Dear colleague,

You asked how strongly your plasma must be ionised before collisions among the electrons shape their energy distribution. The measure I propose is the critical ionisation degree

    n/N = 16π ε₀² δ σ u² / (e⁴ ln Λ).     (1)

Here n is the electron density, N the gas density, u = mv²/2 the energy of the electron considered, m its mass and v its speed. σ is the momentum-transfer cross section for elastic collisions with gas atoms, δ the mean energy fraction factor defined below, and ln Λ the Coulomb logarithm. I use SI units, and e is the positive elementary charge. Below I derive (1) twice and then list what each derivation assumes.

WHAT IS BEING COMPARED

Follow one test electron of energy u through a uniform plasma. Two frequencies describe what happens to it.

The energy loss frequency ν_u is the mean power lost to the gas divided by u.

The electron-electron frequency ν_ee is the rate at which the other electrons make the test electron forget its direction. If θ is the angle between its present and its initial velocity, ν_ee is the initial value of −d⟨cos θ⟩/dt caused by the other electrons. This is my convention for the word "frequency", and the numerical factor in (1) belongs to it.

The critical degree is defined by ν_ee = ν_u: the electrons turn the test electron through one effective collision in the time in which the gas would take its energy. The link with the Maxwell distribution is Boltzmann's H-theorem: in a uniform, isolated electron gas, collisions among the electrons drive the velocity distribution towards a Maxwellian.

Both routes share three premises. The gas atoms are at rest and collide elastically. The other electrons, which I call field electrons, are slow compared with v and are treated as being at rest. Encounters with field electrons count up to a largest distance

    b_max = v/ω_p = √(2ε₀u/(ne²)),  ω_p = √(ne²/(ε₀m)).     (2)

A passage at distance b lasts about b/v. Beyond b_max it lasts longer than 1/ω_p, the response time of the field electrons, and I take it to be screened.

FIRST ROUTE: BINARY COLLISIONS

Step 1, the velocity after a collision. Let the test electron strike a particle of mass M at rest, and let χ be the scattering angle in the centre-of-mass frame. That frame moves with velocity mv/(m+M) along the initial direction. In it the electron has speed Mv/(m+M) before and after. Adding the two velocities gives the final components

    along the initial direction:  v(m + M cos χ)/(m+M)
    across it:                    v M sin χ/(m+M).     (3)

Squaring, adding and comparing with v² gives the fraction of energy lost,

    Δu/u = [2·m·M/(m+M)²] (1 − cos χ).     (4)

Step 2, the gas. The electron meets atoms at the rate Nv dσ_el for each element dσ_el of the elastic cross section. With σ = ∫(1 − cos χ) dσ_el and M now the atomic mass, (4) gives

    ν_u = δNσv,  δ = 2·m·M/(m+M)².     (5)

Step 3, a field electron as target. Put M = m in (3). The components become v cos²(χ/2) and v cos(χ/2) sin(χ/2). The electron therefore leaves at the laboratory angle θ = χ/2 with speed v cos(χ/2).

Step 4, the scattering angle. The relative motion has reduced mass μ = m/2, initial speed v and repulsive force κ/r², with κ = e²/(4πε₀). The orbit is symmetric about the line through the point of closest approach. Let ψ be the polar angle measured from that line. It runs over a range of π − χ, centred on zero. The relative momentum changes by 2μv sin(χ/2) along the line. Angular momentum conservation gives dt/r² = dψ/(bv), where b is the impact parameter. Equating the momentum change to the time integral of the force,

    2μv sin(χ/2) = (κ/(bv)) ∫ cos ψ dψ = (2κ/(bv)) cos(χ/2).

Since μv² = u, this is

    tan(χ/2) = b₀/b,  b₀ = κ/u = e²/(4πε₀u).     (6)

It follows that cos θ = cos(χ/2) = b/√(b² + b₀²).

Step 5, the sum over encounters. The test electron meets field electrons at the rate nv 2πb db. Each encounter multiplies the mean cosine by cos θ once the azimuth has been averaged. Hence

    ν_ee = 2πnv ∫ b [1 − b/√(b² + b₀²)] db,  from 0 to b_max.

With Λ = b_max/b₀ the integral gives

    ν_ee = πb₀²nv [Λ² − Λ√(Λ² + 1) + arsinh Λ].     (7)

For large Λ the product Λ√(Λ² + 1) tends to Λ² + 1/2, and arsinh Λ tends to ln(2Λ). The bracket becomes ln Λ + ln 2 − 1/2. Keeping the logarithm and dropping the constant,

    ν_ee = πb₀²nv ln Λ = nv e⁴ ln Λ/(16πε₀²u²).     (8)

Step 6, the balance. Setting (8) equal to (5), the speed cancels:

    n/N = δσ/(πb₀² ln Λ) = 16πε₀²δσu²/(e⁴ ln Λ).

This is (1). The first form reads as a ratio of two cross sections: δσ for losing energy to an atom, and πb₀² ln Λ for being turned by an electron.

SECOND ROUTE: A RANDOM ELECTRIC FIELD

Now forget orbits and collision partners. The field electrons, with a uniform neutralising background, create a fluctuating electric field. The test electron flies through it and its velocity performs a random walk.

Step 1, the field. Write the field of one electron as a Fourier integral over wave vectors k, with weight d³k/(2π)³ and factor exp(ik·r). Poisson's equation gives its amplitude as iek/(ε₀k²). Let the positions of the field electrons be independent and uniformly distributed. Campbell's theorem then adds the contributions of single electrons. For the two components of the field across the flight direction z, the correlation at separation r is

    C(r) = (ne²/ε₀²) ∫ [d³k/(2π)³] (k⊥²/k⁴) exp(ik·r).     (9)

Step 2, the random walk. To lowest order the electron moves on the straight line z = vt. Its transverse velocity is −e/m times the time integral of the transverse field. For a time t long compared with the correlation time b_max/v, but short compared with 1/ν_ee,

    ⟨Δv⊥²⟩/t = (e²/m²) ∫ C(vτ) dτ,  over all τ.     (10)

The integral of exp(ik_z vτ) over τ is 2π/v times Dirac's delta function of k_z. It removes the k_z integration and sets k = k⊥, so that

    ⟨Δv⊥²⟩/t = [ne⁴/(ε₀²m²v)] ∫ [d²k⊥/(2π)²] (1/k⊥²)
             = [ne⁴/(2πε₀²m²v)] ln(k_max/k_min).     (11)

Step 3, the limits. The screening premise (2) sets k_min = 1/b_max. For the upper limit, consider one electron passed at distance b. The straight-line impulse is 2κ/(bv), which turns the velocity by 2κ/(mv²b) = b₀/b. This angle reaches one radian at b = b₀, where a straight path is no longer a consistent premise. I therefore set k_max = 1/b₀, and the logarithm is ln Λ, with the same Λ as before.

Step 4, the electron-electron frequency. For small deflections cos θ = 1 − v⊥²/(2v²), so ν_ee is ⟨Δv⊥²⟩/t divided by 2v²:

    ν_ee = ne⁴ ln Λ/(4πε₀²m²v³).     (12)

With m²v⁴ = 4u² this becomes nv e⁴ ln Λ/(16πε₀²u²), in agreement with (8).

Step 5, the gas side from recoil. An atom at rest that receives momentum q takes the energy q²/(2·M). An elastic collision turns the relative momentum, of size m_r v with m_r = mM/(m+M), through the angle χ. Hence q² = 2m_r²v²(1 − cos χ). Dividing the recoil energy by mv²/2 gives the lost fraction

    2m_r²(1 − cos χ)/(mM) = [2·m·M/(m+M)²](1 − cos χ).

Summing over atoms at the rate Nv dσ_el yields ν_u = δNσv once more. Equating it to (12) gives

    n/N = 4πε₀²m²v⁴δσ/(e⁴ ln Λ) = 16πε₀²δσu²/(e⁴ ln Λ),

which is (1) again.

HOW MUCH ENERGY IS EXCHANGED AT THE CRITICAL DEGREE

You may prefer to compare energy with energy. By (4) with M = m, the test electron gives the fraction sin²(χ/2) = b₀²/(b² + b₀²) of its energy to the field electron it meets. The corresponding frequency is

    2πnv ∫ b b₀²/(b² + b₀²) db = πb₀²nv ln(1 + Λ²),

which for large Λ is 2πb₀²nv ln Λ, or 2ν_ee. At the critical degree (1) the test electron thus passes energy to other electrons twice as fast as to the gas. At fixed ln Λ the two powers are equal at half the degree in (1). When you quote a threshold, please state which of the two comparisons you mean.

NUMBERS FOR A MODEL PROCESS PLASMA

Take a model reactor filled with a monatomic process gas at 10 Pa and 300 K, and a test electron of 1 eV. I assume an atomic mass of 40 amu and a momentum-transfer cross section of 5 × 10⁻²⁰ m² at this energy. The results below belong to this model.

The ideal gas law gives N = 2.41 × 10²¹ m⁻³. From (5), δ = 2.74 × 10⁻⁵, and from (6), b₀ = 1.44 nm.

The Coulomb logarithm contains n through b_max, so (1) and (2) must be solved together. Write L for ln Λ and A for δσ/(πb₀²). Then n = NA/L, and L obeys

    L = ln[√(2ε₀uL/(e²NA))/b₀].

The solution is L = 14.0. It leads to

    critical degree n/N = 1.50 × 10⁻⁸
    critical density n = 3.63 × 10⁷ cm⁻³
    common frequency ν_ee = ν_u = 1960 s⁻¹
    largest distance b_max = 1.75 mm.

The constant ln 2 − 1/2 dropped after (7) is 1.4 percent of L. The correlation time in (10), multiplied by ν_ee, is 5.8 × 10⁻⁶, so the time window required there exists. The mean distance 1/(Nσ) is 8.28 mm and exceeds b_max.

Suppose your probe reads n = 10⁹ cm⁻³ in this model gas. With the logarithm recomputed for that density, ν_ee/ν_u = 24.3. The reading lies above the critical density, and at this energy collisions with electrons outpace the energy loss to the gas.

Step 6 of the first route, the balance of (8) and (5), is drawn here for the model gas as the two frequencies against the electron density n, with u = 1 eV, the gas at 10 Pa and 300 K, and the assumed atomic mass and cross section held fixed. The energy loss frequency ν_u does not depend on n, while ν_ee rises with it and crosses ν_u at the critical density of 3.63 × 10⁷ cm⁻³. To the left of the crossing the energy loss to the gas is the faster process, to the right the collisions with electrons are.

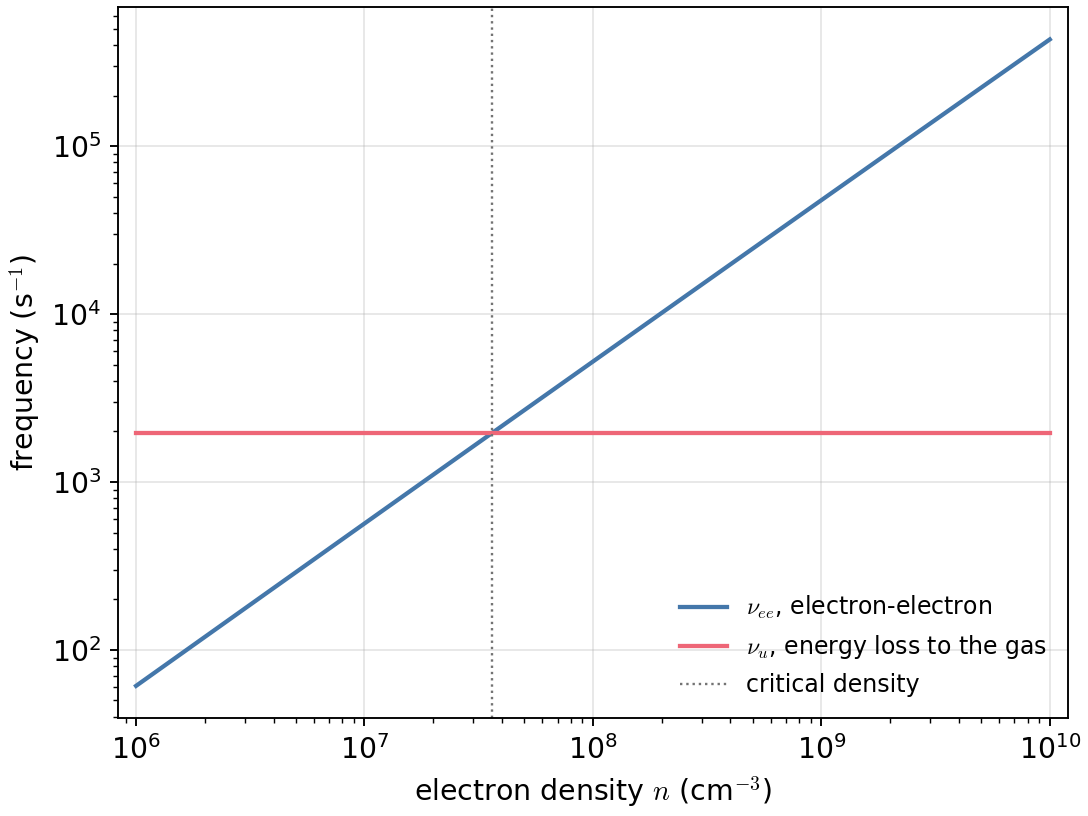

The energy enters (1) as a square. At fixed δ, σ and ln Λ, an electron of twice the energy needs four times the ionisation degree. A density that meets the criterion at one energy therefore need not meet it higher up in the distribution. Equation (1) is a statement about the energy u you insert; to judge a whole distribution, apply it at each energy of interest.

WHAT EACH ROUTE ASSUMES

Both routes assume a uniform plasma, field electrons slow compared with the test electron, atoms at rest, elastic collisions with the gas, and screening beyond b_max. Both keep the leading logarithm for large Λ. If inelastic collisions contribute at your energy, replace δNσv by the full energy loss frequency before equating.

The first route assumes that encounters with field electrons are separate two-body collisions under the bare Coulomb force, cut off at b_max. It admits deflections of any size and includes the recoil of the struck electron. Close encounters therefore need no lower cut-off, and the constant beside the logarithm follows from the same integral.

The second route assumes independent, uniformly distributed field electrons that stay in place during a passage, and small deflections from a straight path. It does not require encounters to come one at a time, since many electrons may act at once. In return it needs a lower distance b₀, fixed by the size of the deflection, and it determines ν_ee up to a constant beside the logarithm.